# Reading a photon-noise loss chart

Thermal light near 92 eV fluctuates more than a Poisson law allows. The curves give calculated upper bounds on that excess, assuming no gain and equal loss for all modes, if every photon reaching a given place were counted. At the resist, only absorbed photons count.

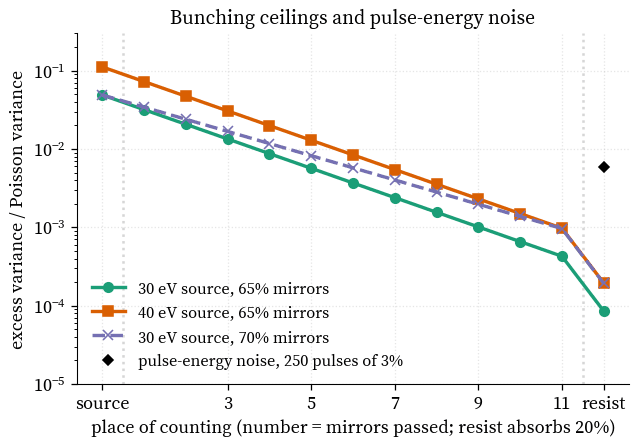

1. **Left end: the source.** The height is the thermal mode occupation, set by temperature alone. Two curves therefore share a starting point.

2. **Slope: the mirrors.** Random loss with survival $\eta$ scales the mean by $\eta$ but correlated pairs by $\eta^2$, so the plotted ratio scales by $\eta$. On a logarithmic axis, equal mirrors give a straight line. Reflectivity tilts it; temperature only shifts it.

3. **Crossing the mirrors: a trade-off.** Follow the dashed curve to mirror 11 and see which curve it has joined. The five-point gain in reflectivity has compounded to $(0.70/0.65)^{11}\approx2.3$, matching the head start from 10 eV of source temperature. A bound read here can't tell the two apart.

4. **Last step: absorption.** The kink is a factor of 5, worth $\ln 5/\ln(1/0.65)\approx3.7$ further 65% mirrors.

5. **Diamond: a rival.** This estimate of independent pulse-energy noise, for 1628 absorbed photons per pixel, belongs only at the resist. Its vertical distance from the curves there decides which term enters a dose model first.